Supersaturation of a chlorosilane gas with respect to silicon

Conventions and statement

The gas I consider contains H₂, HCl and any number of molecules SiHₓClᵧ, each with one silicon atom; SiCl₂ and SiCl₄ are two of them. It is in contact with pure, unstrained solid silicon at temperature T and total pressure P. Every p below is a partial pressure divided by p° = 1 bar, so it is a pure number. I shorten the names:

p₂ = p(SiCl₂), p₄ = p(SiCl₄), h = p(H₂), c = p(HCl).

The equilibrium constants belong to the reactions written in the etching direction:

Si(s) + 2 HCl ⇌ SiCl₂ + H₂, K_d = (p₂h/c²) at equilibrium
Si(s) + 4 HCl ⇌ SiCl₄ + 2 H₂, K_4 = (p₄h²/c⁴) at equilibrium

The driving force A is the decrease in Gibbs energy per mole of silicon deposited, at constant T and P and at a fixed gas composition. It equals the largest useful work that this step can deliver, where useful work leaves out the work done against the constant pressure P. Positive A favours deposition, negative A favours etching, and A = 0 is saturation. The supersaturation ratio is S = exp(A/RT).

What I want to show is this. Deposition from SiCl₂ and deposition from SiCl₄ have the driving forces

A₂ = RT ln[p₂h/(K_d c²)]
A₄ = RT ln[p₄h²/(K_4 c⁴)]

and a general molecule i = SiHₓClᵧ has

A_i = RT ln[p_i h^m/(K_i c^y)], with m = (y − x)/2,

where K_i is the equilibrium value of p_i h^m/c^y. All the A_i are equal if and only if the gas species are in mutual equilibrium. By mutual equilibrium I mean that no balanced conversion among the gas species changes the Gibbs energy to first order.

Agreement of A₂ and A₄ alone is a weaker statement. It tests the one reaction that links SiCl₂, SiCl₄, HCl and H₂, and it leaves the other silicon species free.

Route 1: differentiating the Gibbs energy

I start from the Gibbs energy of an ideal gas mixture beside a pure solid. With n_i moles of gas species i, N moles of gas in total and n_s moles of solid,

G = Σ n_i [g_i + RT ln(n_i P/(N p°))] + n_s g_s.

Here g_i is the molar Gibbs energy of the pure gas i at T and p°, and g_s is that of the solid at T and P. The sum runs over every gas species, H₂ and HCl included.

First I need the derivative with respect to one amount n_i. The explicit factor n_i gives g_i + RT ln p_i, because n_i P/(N p°) = p_i. The logarithms contribute as well. Differentiating ln n_i gives n_i·(1/n_i) = 1, and differentiating −ln N in every term gives −Σ n_j/N = −1. These two cancel, so

∂G/∂n_i = g_i + RT ln p_i.

Now I deposit dξ moles of silicon from SiCl₂. The amounts change by

dn(SiCl₂) = −dξ, dn(H₂) = −dξ, dn(HCl) = +2dξ, dn_s = +dξ.

The decrease in G per mole deposited is therefore

A₂ = −dG/dξ = g(SiCl₂) + g(H₂) − 2g(HCl) − g_s + RT ln(p₂h/c²).

At equilibrium with the solid A₂ vanishes, and the quotient p₂h/c² then has the value K_d. This fixes the constant part:

g(SiCl₂) + g(H₂) − 2g(HCl) − g_s = −RT ln K_d.

Inserting it gives A₂ = RT ln[p₂h/(K_d c²)].

For SiCl₄ the changes are −dξ for SiCl₄, −2dξ for H₂, +4dξ for HCl and +dξ for the solid. The same two steps give

A₄ = g(SiCl₄) + 2g(H₂) − 4g(HCl) − g_s + RT ln(p₄h²/c⁴) = RT ln[p₄h²/(K_4 c⁴)].

For SiHₓClᵧ the balanced etching reaction is

Si(s) + y HCl → SiHₓClᵧ + m H₂, m = (y − x)/2.

Chlorine balances because y atoms stand on each side. Hydrogen balances because x + 2m = y. A negative m means that H₂ is consumed in etching; SiH₄, with x = 4 and y = 0, has m = −2. The same differentiation gives the general A_i.

Next comes the question of agreement. Let a gas reaction change the amount of silicon molecule i by ν_i per unit of reaction, with ν_i negative for a molecule consumed. The solid takes no part, so conservation of the three elements requires

silicon: Σ ν_i = 0
chlorine: Σ ν_i y_i + ν(HCl) = 0
hydrogen: Σ ν_i x_i + ν(HCl) + 2ν(H₂) = 0

where the sums run over the silicon molecules. Solving the last two lines,

ν(HCl) = −Σ ν_i y_i, ν(H₂) = Σ ν_i (y_i − x_i)/2 = Σ ν_i m_i.

These are the coefficients obtained by adding ν_i times the etching reaction of each molecule i. The solid drops out of that sum because Σ ν_i = 0. Etching one mole of silicon into molecule i changes G by +A_i, so the gas reaction changes G by

ΔG(gas) = Σ ν_i A_i per unit of reaction.

If all A_i equal one value A, this is A Σ ν_i = 0 for every balanced gas reaction, and the gas is in mutual equilibrium. Conversely, suppose the gas is in mutual equilibrium. For any two silicon molecules i and j I take the reaction with ν_i = 1, ν_j = −1 and the other silicon coefficients zero. Its ΔG is A_i − A_j, which must vanish. So the A_i are all equal, and both directions are proved.

The result also covers deposition reactions that mix silicon species. Disproportionation, 2 SiCl₂ → Si(s) + SiCl₄, has the driving force 2A₂ − A₄. When A₂ = A₄ = A, this is again A.

Route 2: a reversible work cycle

This time I use neither a Gibbs energy of mixing nor a chemical potential. I need the ideal gas law, semipermeable membranes and the second law.

Besides the reactor I set up a box at the same T and the same total pressure P. It contains solid silicon and a gas with all the listed species in full equilibrium with that solid. Its partial pressures carry a star: p₂*, p₄*, h*, c*. While I transfer gas, reactions in the reactor are stopped. The amounts moved are infinitesimal, so to leading order the work is that at the initial partial pressures, and I quote it per mole of silicon.

Step one is the work for moving one mole of a gas from partial pressure p in the reactor to p* in the box. A cylinder is joined to the reactor through a membrane that passes this species alone, and there is vacuum behind its piston. Three pieces of work are delivered by the piston:

filling the cylinder at pressure p: +RT
isothermal expansion or compression from p to p*: ∫ (RT/v) dv = RT ln(v*/v) = RT ln(p/p*)
pushing the gas into the box at p*: −RT

The sum is RT ln(p/p*). A transfer from the box to the reactor delivers the opposite amount.

Step two is deposition inside the box. I bring in one mole of SiCl₂ and one mole of H₂ from the reactor, and at the same rate I take out two moles of HCl and one mole of solid silicon. The elements in the box are unchanged, so its equilibrium state is unchanged too. The HCl and the silicon go to the reactor. The solid leaves a space at pressure P and enters another at pressure P, so its two volume works cancel. The reactor has now undergone SiCl₂ + H₂ → Si(s) + 2 HCl, and the useful work is

W₂ = RT ln(p₂/p₂*) + RT ln(h/h*) − 2RT ln(c/c*)
= RT ln[(p₂h/c²)/(p₂*h*/c*²)].

Step three shows that the starred quotient is a constant. I replace the reactor by a second equilibrium box at the same T and P but with another gas composition. After the same transfers both boxes contain the elements they had before, so both return to their initial states. This is a reversible cycle with heat exchanged at one temperature, and the second law makes its net work zero. The logarithm above must then vanish, so p₂h/c² has the same value in both boxes. That common value is K_d, and for the reactor

A₂ = W₂ = RT ln[p₂h/(K_d c²)].

With SiCl₄ as the source, one mole of SiCl₄ and two moles of H₂ enter the box while four moles of HCl and one mole of silicon leave it. The work is

W₄ = RT ln(p₄/p₄*) + 2RT ln(h/h*) − 4RT ln(c/c*) = RT ln[p₄h²/(K_4 c⁴)] = A₄,

where K_4 is constant by the same two-box cycle. For SiHₓClᵧ I move one mole of it and m moles of H₂ in, and y moles of HCl out. If m is negative, |m| moles of H₂ move out. The work is the general A_i.

The agreement condition now follows from running one deposition forwards and another backwards. I deposit one mole of silicon from SiCl₂ and etch that mole into SiCl₄. The solid is restored, and the net change in the reactor is

SiCl₂ + 2 HCl → SiCl₄ + H₂.

The useful work of this gas reaction is

A₂ − A₄ = RT ln[(K_4/K_d)·p₂c²/(p₄h)].

If the gas is in equilibrium with respect to this reaction, no first-order work can be drawn from it in either direction, so A₂ = A₄. If A₂ = A₄, the first-order work is zero, which is the equilibrium condition. Written out, it reads

p₄h/(p₂c²) = K_4/K_d.

The argument holds for any pair of silicon molecules. Any other balanced gas reaction can be carried out by depositing the silicon of the molecules it consumes and etching the same amount into the molecules it produces. Its work is −Σ ν_i A_i, which is zero when all A_i are equal. So the cycle gives the same if-and-only-if statement as the first route.

What each route assumes

Both routes take the gas as ideal, the temperature as uniform, and the solid as pure silicon in the same state as the solid that defines K_d and K_4. Both take H₂ and HCl as the silicon-free species.

Route 1 assumes in addition the ideal-mixture form of G, entropy of mixing included, for a gas that may be out of chemical equilibrium. It needs the molar Gibbs energies g_i as quantities that exist; their values cancel into the K_i.

Route 2 assumes that membranes selective for each species are possible in principle, that reactions in the reactor can be stopped during a transfer, and that the second law holds for cycles at one temperature. The mass-action law is an outcome of this route. The equal total pressures of reactor and box take care of the volume work of the solid.

HCl etching in H₂ at 1050 °C

Here T = (1050 + 273.15) K = 1323.15 K and RT = 11.0 kJ/mol. For a model system I use the assumed constants K_d = 2 and K_4 = 1000, with SiCl₂ and SiCl₄ as the silicon species. The numbers that follow belong to this model.

Fresh etching gas. I set h = 0.99 and c = 0.01, with no silicon compound present. As p₂ → 0 at fixed h and c, A₂ → −∞, so the gas etches. If it etches at fixed T and fixed gas volume until A₂ = A₄ = 0, the final pressures obey

p₂ = K_d c²/h, p₄ = K_4 c⁴/h²,
c + 2p₂ + 4p₄ = 0.01, h = 0.99 + (0.01 − c)/2.

The third equation conserves chlorine and the fourth conserves hydrogen. As c rises, h falls and both p₂ and p₄ rise, so there is one solution: c = 0.00959, p₂ = 1.86 × 10⁻⁴ and p₄ = 8.64 × 10⁻⁶. The gas has then taken up 4.06 percent of its chlorine into silicon chlorides.

Partly used gas in mutual equilibrium. I keep h = 0.99 and c = 0.01 and set p₂ = 10⁻⁵. The equilibrium condition gives p₄ = (K_4/K_d)p₂c²/h = 5.05 × 10⁻⁷. Then

from SiCl₂: S = 0.0495, A₂ = −33.1 kJ/mol
from SiCl₄: S = 0.0495, A₄ = −33.1 kJ/mol

Both are negative and equal, so the gas etches with one well-defined driving force.

The different powers of c are no contradiction. If I double c at fixed p₂ and h, A₂ falls by 2RT ln 2. In A₄ the factor c⁴ takes away 4RT ln 2, but mutual equilibrium raises p₄ fourfold and returns 2RT ln 2. The net change is the same.

The same gas with unconverted SiCl₄. I now set p₄ = 5 × 10⁻⁵ and leave the other three pressures alone. A₂ stays at −33.1 kJ/mol, while

S₄ = 4.90, A₄ = 17.5 kJ/mol.

The two expressions now differ in sign. Each is correct for its own reaction: SiCl₄ can deposit silicon while HCl can etch it to SiCl₂. The gas as a whole has no single supersaturation. The gap A₄ − A₂ = 50.6 kJ/mol is the driving force of the gas reaction SiCl₄ + H₂ → SiCl₂ + 2 HCl.

To obtain a single value I let this gas reaction run to equilibrium at fixed T and volume, away from the solid. If it lowers p₄ by u, then

(p₂ + u)(c + 2u)²/[(p₄ − u)(h − u)] = K_d/K_4.

The left side rises with u between 0 and p₄, so it has one root there, u = 4.71 × 10⁻⁵. Both expressions then give

S = 0.277, A = −14.1 kJ/mol.

This lies between the two earlier values and is negative: once its species have reached mutual equilibrium, the model gas etches silicon.

A₄ falls through zero before it meets the rising A₂, at a converted fraction u/p₄ = 0.941. The curves follow both driving forces as the gas reaction proceeds away from the solid, at 1050 °C and fixed volume, from the initial pressures h = 0.99, c = 0.01, p₂ = 10⁻⁵ and p₄ = 5 × 10⁻⁵.

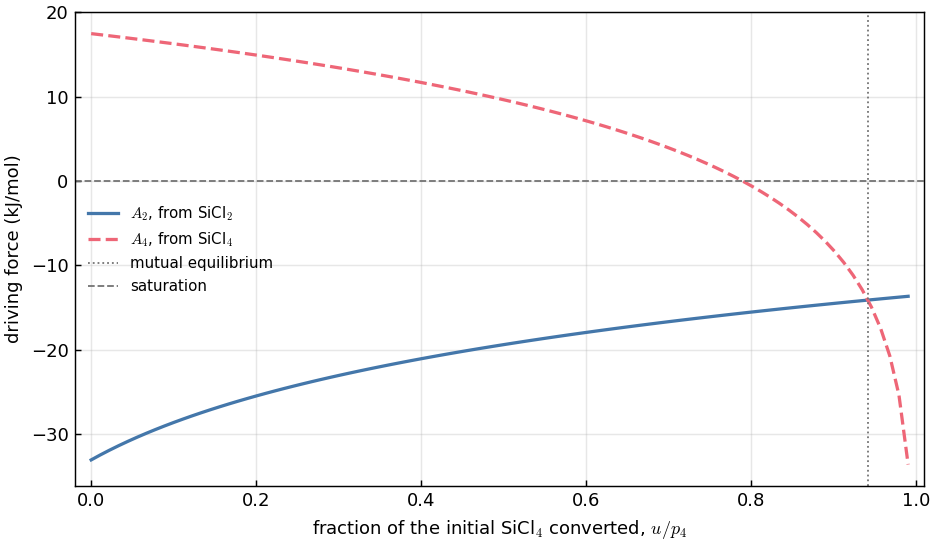

